# Office hours: what the local harmonic potential leaves out

**Lecturer:** The thawed Gaussian is $\psi=\exp\{\frac{i}{\hbar}[a(x-q)^2+p(x-q)+g]\}$ with

$$\dot q=\frac pm,\quad \dot p=-V'(q),\quad \dot a=-\frac{2a^2}{m}-\frac{V''(q)}2,\quad \dot g=\frac{i\hbar a}{m}+\frac{p^2}{2m}-V(q).$$

**Student:** Where does the harmonic assumption enter?

**Lecturer:** Insert $\psi$ into the Schrödinger equation and match powers of $y=x-q$. Powers 0, 1 and 2 give these equations. The term $V'''(q)\,y^3/6$ has no partner, so we dropped it.

**Student:** It's odd in $y$. Over a symmetric packet it averages to zero.

**Lecturer:** The energy term does, but its force, $-V'''y^2/2$, doesn't. Let $\delta=\langle x\rangle-q$ and let $\sigma^2$ be the packet's position variance. Ehrenfest's theorem gives, to first order in the initial variance $\sigma_0^2$,

$$m\ddot\delta=-V''(q)\,\delta-\tfrac12V'''(q)\,\sigma^2,\qquad \delta(0)=\dot\delta(0)=0.$$

**Student:** But $\sigma$ changes with time.

**Lecturer:** Write $a=P/(2Q)$, with $\dot Q=P/m$, $\dot P=-V''Q$. Start with $Q=1$, $P=im\omega$, so $\sigma_0^2=\hbar/(2m\omega)$. Since $\mathrm{Im}(PQ^*)$ is conserved, $\sigma^2=\sigma_0^2|Q|^2$, where $Q=\partial q/\partial q_0+im\omega\,\partial q/\partial p_0$. Differentiating Newton's equation twice with respect to $q_0$ or $p_0$ produces the same kind of source, hence

$$\delta=\frac{\sigma_0^2}{2}\left[\frac{\partial^2q}{\partial q_0^2}+m^2\omega^2\frac{\partial^2q}{\partial p_0^2}\right].$$

**Student:** Fine, but is it big for a real-looking bond?

**Lecturer:** Take a model Si–H stretch as an isolated pair, with $V=D(1-e^{-\beta x})^2$ and $x$ measured from the minimum. I assume $D=$ 3.5 eV, $\beta=$ 1.5 Å⁻¹ and release at rest, stretched by $d=$ 0.2 Å. The masses are 1.008 and 28.085 amu; $m$ is their reduced mass.

Let $\omega=\beta\sqrt{2D/m}$, $u=\beta q$, $\tau=\omega t$ and $v_0=du/d\tau$ at the start. Energy conservation turns Newton's equation into a linear one for $z=e^u$:

$$\frac{d^2z}{d\tau^2}=1-wz,\qquad w=1-(1-e^{-u_0})^2-v_0^2,$$

$$z=\frac{1+(we^{u_0}-1)\cos(\sqrt w\,\tau)+\sqrt w\,v_0e^{u_0}\sin(\sqrt w\,\tau)}{w}.$$

Differentiate $u=\ln z$ twice at fixed $\tau$, then set $v_0=0$ and $\tau=\pi/\sqrt w$, the inner turning point. With $s=1-e^{-\beta d}$,

$$\delta=\beta\sigma_0^2\left[\frac{1-s}{(1+s)^2}+\frac{2}{(1-s)^2(1+s)}+\frac{\pi^2s^3}{2(1-s)(1+s)^2}\right].$$

**Student:** And the number?

**Lecturer:** Here $\sigma_0=$ 0.0909 Å and $\delta=$ 0.0425 Å, towards longer bonds. The thawed Gaussian puts its centre at −0.154 Å; the corrected mean is −0.111 Å.

**Student:** That's small compared with the swing.

**Lecturer:** Compare it with the packet. At that turning point $\partial q/\partial p_0=0$, so the thawed width is $\sigma=\sigma_0(1-s)/(1+s)=$ 0.0535 Å. The shift is 0.80 of that width.

**Student:** Couldn't the higher orders cancel it?

**Lecturer:** They don't here. Propagating the same initial packet numerically in the full Morse potential gives a shift of 0.0430 Å. For a potential at most quadratic, $V'''=0$ and $\delta$ vanishes.

The plot below shows both shifts and the thawed width at the inner turning point as the initial stretch $d$ varies, with $D=$ 3.5 eV, $\beta=$ 1.5 Å⁻¹ and the masses held fixed. As $d$ grows, the first-order shift rises while the packet there narrows, until the shift exceeds the width. At our stretch of 0.2 Å the first-order and full Morse shifts lie close together.

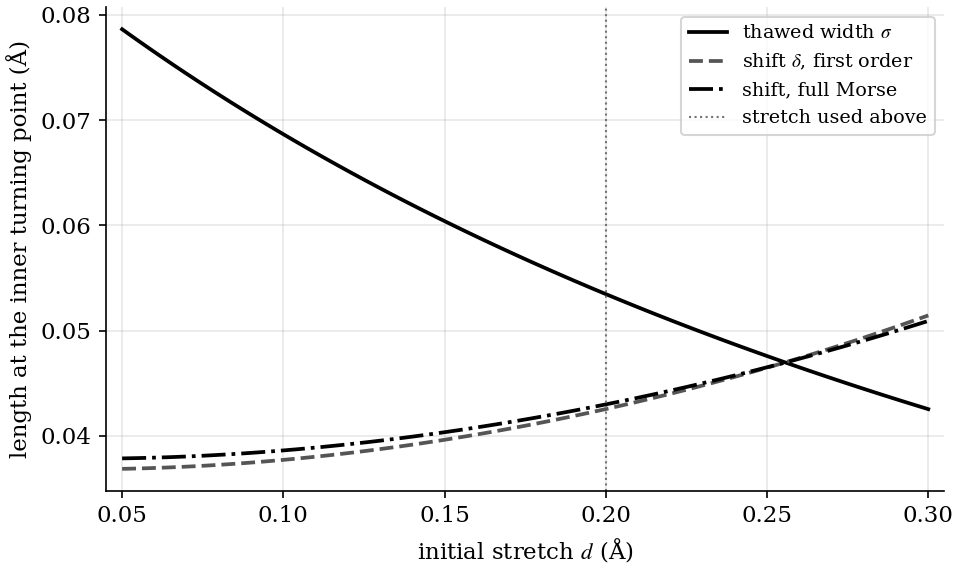

